# Are the sites equivalent? Time spent in the hcp hollows

**The result I am testing.** A lone adsorbate makes uncorrelated hops of length $l$ at total rate $G$ on a square, triangular or honeycomb net of equivalent sites. In two dimensions I define $D=\lim_{t\to\infty}\langle R^2\rangle/4t$, and the result reads

$$\langle R^2\rangle = G\,l^2\,t,\qquad D=\frac{G\,l^2}{4}.$$

My case is an O atom on the fcc hollows of Pt(111) at 250 K. The fcc hollows form a triangular net of spacing $a$, so $l=a$. I take the path from one fcc hollow to the next to lead through an hcp hollow. If the atom can rest there, the sites it visits are not all equivalent.

## Where the assumption enters

After $N$ hops $\mathbf r_1,\dots,\mathbf r_N$,

$$\langle R^2\rangle_N=\sum_i\langle r_i^2\rangle+2\sum_{i<j}\langle\mathbf r_i\cdot\mathbf r_j\rangle = N l^2 .$$

The cross terms vanish because each hop averages to zero whatever came before it. Equivalence enters in the next step, $\langle N\rangle=Gt$, which I get from the same total rate $G$ at every site. An atom resting in an hcp hollow can have a different escape rate, so this is the step I have to redo.

I keep the other premises: the atom is alone, and in each hollow it forgets how it arrived and picks each of the three adjacent hollows of the other kind with equal probability. Let $k_f$ and $k_h$ be the total escape rates from an fcc and an hcp hollow. Each elementary step has length $b=a/\sqrt3$.

**Reference value.** First I let the hcp stop take no time. Two steps in a row, fcc to hcp to fcc, have nine equally likely outcomes. Three lead back to the start, and the other six lead to the six neighbouring fcc hollows, one each. Hence

$$G_0=\tfrac23 k_f,\qquad D_0=\frac{G_0a^2}{4}=\frac{k_f a^2}{6}=\frac{k_f b^2}{2}.$$

## Dropping the assumption

Let $P_f(t)$ be the probability that the atom sits in an fcc hollow. A step $\mathbf r$ changes $R^2$ by $b^2+2\mathbf R\cdot\mathbf r$, and the second term averages to zero from either kind of hollow. So

$$\frac{d\langle R^2\rangle}{dt}=b^2\left[k_fP_f+k_h(1-P_f)\right],\qquad \frac{dP_f}{dt}=-k_fP_f+k_h(1-P_f).$$

I start the atom in an fcc hollow, $P_f(0)=1$, and get

$$P_f(t)=\frac{k_h+k_f\,e^{-(k_f+k_h)t}}{k_f+k_h}.$$

Integrating the first equation from $0$ to $t$ gives

$$\langle R^2\rangle=\frac{2b^2k_fk_h}{k_f+k_h}\,t-\frac{b^2k_f(k_h-k_f)}{(k_f+k_h)^2}\left[1-e^{-(k_f+k_h)t}\right].$$

The second term stays bounded, so it drops out of $D$ at long times. With $r=k_f/k_h$,

$$D=\frac{b^2}{2}\,\frac{k_fk_h}{k_f+k_h}=\frac{D_0}{1+r}=D_0\left(1-r+\dots\right),$$

where the series holds for $r<1$. The first correction is therefore $-r$, relative to $D_0$. The full loss, $1-D/D_0=r/(1+r)$, is the long-time probability of finding the atom in an hcp hollow.

## A second route to the same D

I want a check that does not use $\langle R^2\rangle$. I take a probability wave of wavenumber $q$ along one of the fcc-to-hcp step directions, with amplitudes $F$ on the fcc and $H$ on the hcp hollows:

$$\dot F=-k_fF+k_h\varphi H,\qquad \dot H=k_f\varphi^*F-k_hH,\qquad \varphi=\tfrac13\left(e^{iqb}+2e^{-iqb/2}\right).$$

The matrix of this system has trace $-(k_f+k_h)$ and determinant

$$k_fk_h\left(1-|\varphi|^2\right)=\tfrac49k_fk_h\left[1-\cos\left(\tfrac32qb\right)\right].$$

Its slow eigenvalue is

$$\lambda=-\frac{k_f+k_h}{2}+\sqrt{\frac{(k_f+k_h)^2}{4}-\frac49k_fk_h\left[1-\cos\left(\tfrac32qb\right)\right]}.$$

For small $q$ the determinant approaches $k_fk_hq^2b^2/2$, so $\lambda\approx-\dfrac{k_fk_hb^2}{2(k_f+k_h)}\,q^2$. Diffusion requires $\lambda\approx-Dq^2$, and this is the same $D$.

## Size in the setting

For the rates I use a model of O on Pt(111), with these assumed parameters:

- fcc spacing $a$ = 0.28 nm
- barrier from fcc to hcp $E_f$ = 0.55 eV
- hcp hollow higher than fcc by $\Delta E$ = 0.40 eV
- one prefactor $\nu$ = 10¹³ s⁻¹ for both escapes

The two escapes cross the same saddle, so

$$k_f=\nu e^{-E_f/k_BT},\qquad k_h=\nu e^{-(E_f-\Delta E)/k_BT},\qquad r=e^{-\Delta E/k_BT}.$$

At 250 K the model gives:

| quantity | value |
|---|---|
| $k_f$ | 81.8 s⁻¹ |
| $k_h$ | 9.47 × 10⁹ s⁻¹ |
| $G_0$ | 54.5 s⁻¹ |
| $D_0$ | 1.07 × 10⁻¹⁴ cm² s⁻¹ |
| first correction, $-r$ | −8.64 × 10⁻⁹ |

In this model the correction is below 1 percent, so at that tolerance I can use $D_0$. The barrier $E_f$ cancels from $r$, so this verdict rests on $\Delta E$, the temperature and the equal prefactors.

How small would $\Delta E$ have to be before I had to care? A loss $\delta$ in $D$ needs $r/(1+r)=\delta$, which gives

$$\Delta E_\delta=k_BT\ln\frac{1-\delta}{\delta}.$$

For $\delta$ = 1 percent this is 0.0990 eV. I also vary $\Delta E$ at the same temperature to compare the first correction with the full loss:

| $\Delta E$ (eV) | first-order loss $r$ (percent) | full loss $r/(1+r)$ (percent) |
|---|---|---|
| 0.05 | 9.82 | 8.94 |
| 0.10 | 0.964 | 0.955 |
| 0.20 | 0.00929 | 0.00929 |

If the prefactors differ, $r$ gains the factor $\nu_f/\nu_h$. With my assumed $\Delta E$, that ratio would have to reach 1.17 × 10⁶ to cost 1 percent of $D$.

The plot below shows the first-order and the full loss in $D$ against $\Delta E$ at 250 K, again with equal prefactors. The full loss falls to 1 percent at $\Delta E_\delta$ = 0.0990 eV, where the two curves already lie close together. Toward smaller $\Delta E$ they separate, and at $\Delta E=0$ the first-order loss is twice the full one.

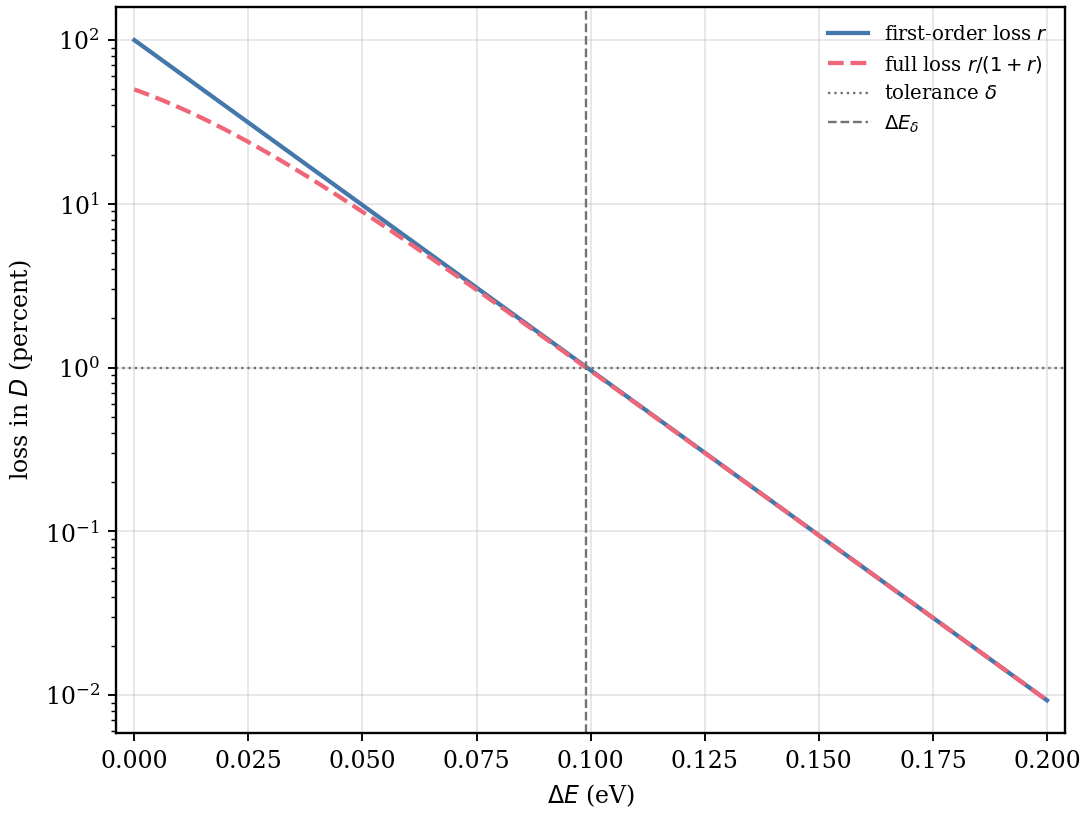

## Two traps I note for myself

**The wrong net.** At $r=1$ the two kinds of hollow have equal escape rates, and my formula gives $D=k_fb^2/4$. That is the original result on a honeycomb net, with $G=k_f$ and $l=b$. For $r\to0$ at fixed $k_f$, $D$ tends to $k_fb^2/2$. Putting the fcc escape rate and the short step into $Gl^2/4$ would then give half the correct $D$, even though the correction to $D_0$ vanishes.

**The wrong rate.** Taking $G=k_f$ together with $l=a$ counts the returns as hops. It gives $k_fa^2/4$, which is $\tfrac32D_0$.

I avoid both if I count completed moves between different fcc hollows and divide by the total time, hcp rests included. The long-time mean rate is then

$$\bar G=\frac{2}{3}\,\frac{k_f}{1+r},$$

and $D=\bar Ga^2/4$ holds for every $r$ under the premises above. The hcp rests change the rate that belongs in the formula, while its form survives.